# Placement budget for a chip with one million gate cuts

## Problem

A chip contains $N$ = 10⁶ gate cuts. Each cut divides a gate line. The placement error $x_i$ of cut $i$ is the displacement of its centre from the design position, measured along that line. The model has three premises.

1. The errors $x_1,\dots,x_N$ are independent Gaussian random variables with the same standard deviation $s$. Their mean is zero in parts (a) to (d).
2. A cut fails when $|x_i|>T$, with the tolerance $T$ = 6 nm. The allowed window is therefore symmetric about the design position and has the full width $2T$.
3. The chip works when none of its cuts fails. The yield $Y$ is the probability of this event.

The expected number of failed cuts per chip, written $\lambda$, must not exceed the budget $F$ = 0.01.

**(a)** Find $\lambda$ and $Y$ for an assumed standard deviation $s_0$ = 1.2 nm.

**(b)** Derive a closed-form condition on $T/s$ that is sufficient for $\lambda\le F$, and find the standard deviation $s_{\mathrm{suf}}$ that it allows.

**(c)** Find the largest standard deviation $s_*$ that meets the budget, and bound its ratio to $s_{\mathrm{suf}}$.

**(d)** Find how the requirement changes with the number of cuts, and evaluate it for $N$ = 10⁴, 10⁸ and 10¹⁰ at the same $T$ and $F$.

**(e)** Repeat the budget for an assumed overlay offset $m$ = 1 nm that shifts the mean position of every cut by the same amount.

## Results

For errors of zero mean, the yield and the expected number of failed cuts are

$$
Y=\left[\operatorname{erf}\!\left(\frac{T}{\sqrt2\,s}\right)\right]^N,
\qquad
\lambda=N\operatorname{erfc}\!\left(\frac{T}{\sqrt2\,s}\right),
\tag{1}
$$

and they obey

$$
1-\lambda\le Y\le e^{-\lambda}.
\tag{2}
$$

For $0<F<N$, the budget $\lambda\le F$ is met, and hence $Y\ge 1-F$, when

$$
T\ge s\sqrt{2\ln(N/F)}.
\tag{3}
$$

Condition (3) is sufficient but not necessary. The ratio of the standard deviation that it allows to the largest admissible one tends to 1 as $N/F\to\infty$. With a common offset $m$, a sufficient condition is

$$
T\ge |m|+s\sqrt{2\ln(N/F)}.
\tag{4}
$$

For the model of the problem the answers are as follows.

- **(a)** $\lambda$ = 0.573 and $Y$ = 56.4 %, so the budget is missed.
- **(b)** $s_{\mathrm{suf}}$ = 0.9885 nm.
- **(c)** $s_*$ = 1.047 nm, and $s_{\mathrm{suf}}/s_*$ = 0.944.
- **(d)** $s_*$ falls from 1.23 nm at $N$ = 10⁴ to 0.841 nm at $N$ = 10¹⁰.
- **(e)** Condition (4) allows 0.824 nm, and the largest admissible standard deviation is 0.891 nm.

## Solution

### Failure probability of one cut

The probability density of one placement error is

$$
f(x)=\frac{1}{\sqrt{2\pi}\,s}\exp\!\left(-\frac{x^2}{2s^2}\right).
$$

It has the dimension of an inverse length, so $f(x)\,dx$ is a pure number. The error function and its complement are defined by

$$
\operatorname{erf}u=\frac{2}{\sqrt\pi}\int_0^u e^{-t^2}\,dt,
\qquad
\operatorname{erfc}u=\frac{2}{\sqrt\pi}\int_u^\infty e^{-t^2}\,dt=1-\operatorname{erf}u .
$$

A cut fails in either of two tails, which have equal probability because $f$ is even. The substitution $t=x/(\sqrt2\,s)$ gives the failure probability

$$
p=2\int_T^\infty f(x)\,dx=\operatorname{erfc}u,
\qquad
u=\frac{T}{\sqrt2\,s}.
\tag{5}
$$

The two lengths thus enter through the dimensionless ratio $u$.

### Yield and expected failures

By independence, the probability that all $N$ cuts lie in their windows is the product of the single probabilities, $Y=(1-p)^N=(\operatorname{erf}u)^N$.

Let $J_i$ equal 1 if cut $i$ fails and 0 otherwise, so that its expectation is $p$. The number of failed cuts is $K=\sum_i J_i$. Expectations add, so $\lambda=\langle K\rangle=Np$. This proves both parts of (1).

For the lower bound in (2), let $P_k$ be the probability that $K=k$. Then

$$
1-Y=\sum_{k\ge1}P_k\le\sum_{k\ge1}kP_k=\lambda .
$$

For the upper bound, raise the inequality $1-p\le e^{-p}$ to the power $N$, which gives $Y\le e^{-Np}=e^{-\lambda}$.

Neither $\lambda=Np$ nor $Y\ge1-\lambda$ used independence. A budget $\lambda\le F$ therefore guarantees $Y\ge1-F$ for correlated errors as well, provided that each error has the density $f$.

### (a) Yield at the assumed standard deviation

The tolerance, measured in standard deviations, is

$T/s_0$ = (6 nm)/(1.2 nm) = 5,

so $u$ = 3.536. Equation (5) gives $p$ = 5.73 × 10⁻⁷ for one cut. Equation (1) then gives

$\lambda=Np$ = 0.573 and $Y=(1-p)^N$ = 0.564.

The expected number of failures is 57.3 times the budget. The yield lies between the two limits of (2), which are $1-\lambda$ = 0.427 and $e^{-\lambda}$ = 0.564, and it agrees with the upper limit to the figures shown.

### (b) A sufficient condition in closed form

Put $t=u+v$ in the definition of the complementary error function. Since $(u+v)^2=u^2+2uv+v^2$,

$$
\operatorname{erfc}u=e^{-u^2}g(u),
\qquad
g(u)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2-2uv}\,dv .
\tag{6}
$$

At $u=0$ the Gaussian integral gives $g(0)=1$. For every $v>0$ the integrand decreases as $u$ grows, so $g$ is strictly decreasing. Hence

$$
\operatorname{erfc}u\le e^{-u^2}\qquad(u\ge0),
\tag{7}
$$

with strict inequality for $u>0$.

Define $L=\ln(N/F)$, which is positive for $F<N$. If $u^2\ge L$, then (1) and (7) give

$$
\lambda\le Ne^{-u^2}\le Ne^{-L}=F .
$$

With $u^2=T^2/(2s^2)$, the condition $u^2\ge L$ reads $T\ge s\sqrt{2L}$. This proves (3). At a fixed tolerance it allows any standard deviation up to

$$
s_{\mathrm{suf}}=\frac{T}{\sqrt{2L}} .
$$

For the data of the problem, $N/F$ = 1.00 × 10⁸, $L$ = 18.42 and $\sqrt{2L}$ = 6.070. Therefore

$s_{\mathrm{suf}}$ = (6 nm)/6.070 = **0.9885 nm**.

At this standard deviation, (1) gives $\lambda$ = 0.001281 and $Y$ = 99.87 %. If the standard deviation stays at $s_0$ instead, (3) is satisfied by widening the tolerance to

$T$ = (1.2 nm) × 6.070 = 7.28 nm.

### (c) The largest admissible standard deviation

The function $\operatorname{erfc}u$ falls continuously and strictly from 1 to 0 as $u$ runs from 0 to infinity. For $0<F<N$ there is thus a single $u_*>0$ with

$$
\operatorname{erfc}u_*=\frac FN=e^{-L}.
\tag{8}
$$

The budget $\lambda\le F$ is equivalent to $u\ge u_*$, that is, to

$$
s\le s_*=\frac{T}{\sqrt2\,u_*}.
$$

To bracket $u_*$, insert $1-v^2\le e^{-v^2}\le1$ into the integral for $g$ in (6). For $u>0$ the two integrals needed are

$$
\int_0^\infty e^{-2uv}\,dv=\frac1{2u},
\qquad
\int_0^\infty v^2e^{-2uv}\,dv=\frac1{4u^3},
$$

and they give

$$
\frac{1}{\sqrt\pi\,u}\left(1-\frac1{2u^2}\right)\le g(u)\le\frac1{\sqrt\pi\,u}.
\tag{9}
$$

At $s=s_{\mathrm{suf}}$, where $u=\sqrt L$, the expected number of failures is $\lambda=F\,g(\sqrt L)$. By (9), the fraction of the budget used there obeys

$$
\frac{1}{\sqrt{\pi L}}\left(1-\frac1{2L}\right)\le\frac{\lambda}{F}\le\frac1{\sqrt{\pi L}} .
$$

The two limits are 0.1279 and 0.1315, and they enclose the value 0.1281 that follows from part (b).

Next, take the logarithm of (8) and use (6):

$$
u_*^2=L+\ln g(u_*).
$$

Because $g(u_*)<1$, it follows that $u_*^2<L$. Because $g$ decreases, $g(u_*)>g(\sqrt L)$. For $L>1/2$ the lower bound in (9) is positive at $u=\sqrt L$, so its logarithm can be taken, with the result

$$
L-D<u_*^2<L,
\qquad
D=\tfrac12\ln(\pi L)-\ln\!\left(1-\frac1{2L}\right).
\tag{10}
$$

Since $s_{\mathrm{suf}}/s_*=u_*/\sqrt L$, division by $L$ gives

$$
1-\frac DL<\left(\frac{s_{\mathrm{suf}}}{s_*}\right)^2<1 .
\tag{11}
$$

The right-hand inequality shows that (3) is not necessary: standard deviations between $s_{\mathrm{suf}}$ and $s_*$ violate it and still meet the budget. The quantity $D$ grows logarithmically with $L$, so $D/L\to0$ and $s_{\mathrm{suf}}/s_*\to1$ as $N/F\to\infty$.

For the data of the problem, $D$ = 2.057, and (10) places $u_*$ between 4.045 and 4.292. Solving (8) numerically in this interval gives $u_*$ = 4.052, or $T/s_*=\sqrt2\,u_*$ = 5.731. Therefore

$s_*$ = (6 nm)/5.731 = **1.047 nm**.

The yield at $s_*$ is 99.005 %, above the guaranteed value $1-F$. The ratio $s_{\mathrm{suf}}/s_*$ is 0.9442, and its lower limit from (11) is 0.9425.

The sensitivity of $\lambda$ to $s$ follows from the same bounds. At fixed $T$, $du/d\ln s=-u$, and the derivative of $\operatorname{erfc}u$ is $-2e^{-u^2}/\sqrt\pi$. With (6) and the upper bound in (9),

$$
\frac{d\ln\lambda}{d\ln s}=\frac{2u}{\sqrt\pi\,g(u)}\ge2u^2=\left(\frac Ts\right)^2 .
$$

This logarithmic slope is 25.9 at $s_0$ and 33.8 at $s_*$. Lowering the standard deviation from $s_0$ to $s_*$, a reduction of 12.8 %, divides the expected number of failures by 57.3.

### (d) Scaling with the number of cuts

At fixed $T$ and $F$, the standard deviation allowed by (3) is proportional to $[\ln(N/F)]^{-1/2}$. By (11), $s_*$ has the same asymptotic dependence on $N$. The table lists the closed form and the solution of (8) for $T$ = 6 nm and $F$ = 0.01.

| $N$ | $\sqrt{2L}$ | $T/s_*$ | $s_{\mathrm{suf}}$ (nm) | $s_*$ (nm) | $s_{\mathrm{suf}}/s_*$ |
|---|---|---|---|---|---|
| 10⁴ | 5.257 | 4.892 | 1.141 | 1.227 | 0.931 |
| 10⁶ | 6.070 | 5.731 | 0.989 | 1.047 | 0.944 |
| 10⁸ | 6.786 | 6.467 | 0.884 | 0.928 | 0.953 |
| 10¹⁰ | 7.434 | 7.131 | 0.807 | 0.841 | 0.959 |

From the first row to the last, the number of cuts grows by a factor of 1 × 10⁶, while $s_*$ shrinks by a factor of 1.46.

At fixed $s$, the sufficient tolerance $T_{\mathrm{suf}}=s\sqrt{2\ln(N/F)}$ changes under $N\to rN$, with $r>1$, according to

$$
T_{\mathrm{suf}}^2(rN)-T_{\mathrm{suf}}^2(N)=2s^2\ln r .
$$

For $s=s_0$, each tenfold increase in the number of cuts adds 6.63 nm² to $T_{\mathrm{suf}}^2$. The first such step raises the sufficient tolerance from 7.28 nm to 7.73 nm. Since $N$ and $F$ enter (3) and (8) through their ratio, dividing the budget by $r$ has the same effect as multiplying the number of cuts by $r$.

### (e) A common overlay offset

Let every error have the fixed mean $m$, with $|m|<T$, while the deviations from that mean remain independent with standard deviation $s$. The density is now $f(x-m)$, and the edges of the window lie at the distances $T-|m|$ and $T+|m|$ from its centre. Each tail contributes half of an expression of the form (5):

$$
p_m=\frac12\operatorname{erfc}\!\left(\frac{T-|m|}{\sqrt2\,s}\right)
+\frac12\operatorname{erfc}\!\left(\frac{T+|m|}{\sqrt2\,s}\right).
\tag{12}
$$

As before, $\lambda=Np_m$ and $Y=(1-p_m)^N$. The second term of (12) does not exceed the first, so (7) gives

$$
\lambda\le N\operatorname{erfc}\!\left(\frac{T-|m|}{\sqrt2\,s}\right)
\le N\exp\!\left[-\frac{(T-|m|)^2}{2s^2}\right].
$$

The last expression is at most $F$ when $T-|m|\ge s\sqrt{2L}$, which proves (4). In this condition the offset has the weight 1, whereas the standard deviation has the weight $\sqrt{2L}$. Each nanometre of offset therefore lowers the allowed standard deviation by 0.165 nm.

If the standard deviation is left at the value 0.9885 nm of part (b), the offset of 1 nm raises $\lambda$ from 0.00128 to 0.212 and lowers the yield to 80.9 %. The budget is then missed by a factor of 21.2. Condition (4) restores it for standard deviations up to

$(T-|m|)/\sqrt{2L}$ = (5 nm)/6.070 = **0.824 nm**.

Both terms of (12) increase with $s$, and $p_m$ runs from 0 to 1, so the equation $Np_m=F$ has a single root. Its numerical solution gives the largest admissible standard deviation in the presence of the offset, **0.891 nm**, which is 14.9 % below the value 1.047 nm for centred cuts.

Solving $\lambda=F$ for $s$ amounts to finding where a curve of $\lambda$ against $s$ crosses the budget line, as the figure shows for $N$ = 10⁶, $T$ = 6 nm and $F$ = 0.01. For centred cuts, the bound $Ne^{-u^2}$ from (7) crosses at $s_{\mathrm{suf}}$ and the exact result (1) at $s_*$; the curves are so steep that these values differ by only 5.6 %, although the bound is 7.8 times the exact value at $s_{\mathrm{suf}}$. The offset $m$ = 1 nm lifts the exact curve above both and moves the crossing down to 0.891 nm.

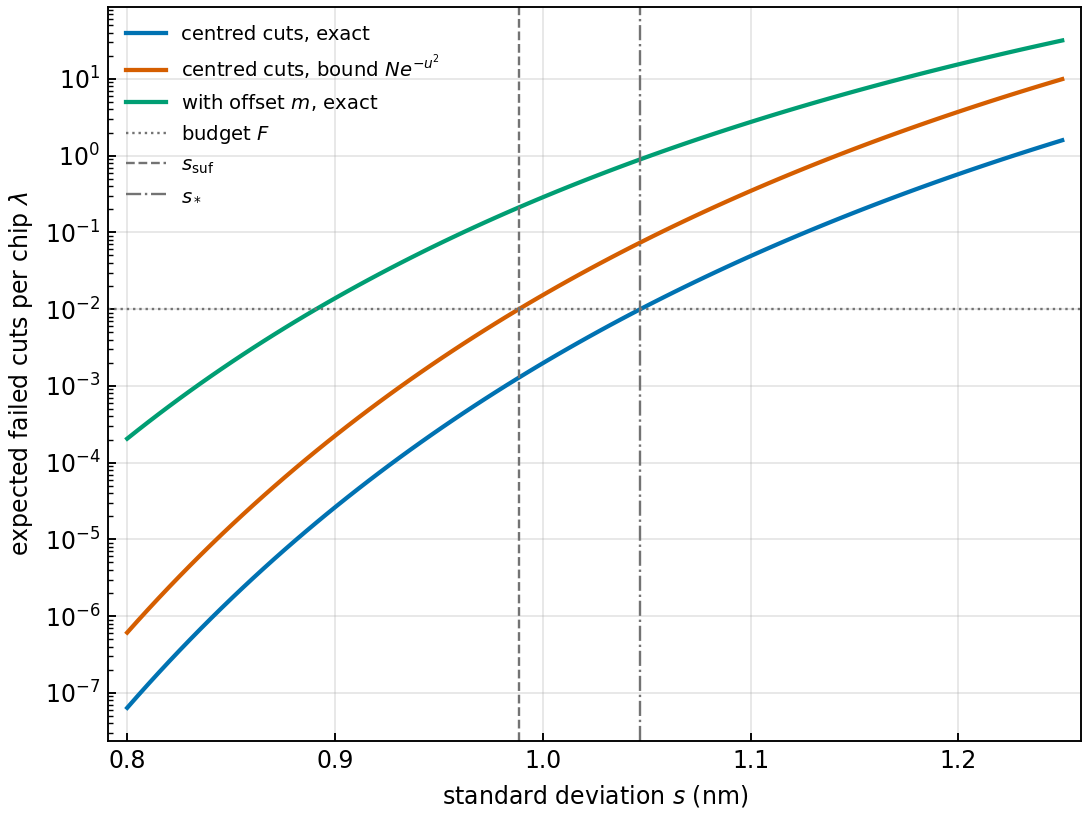

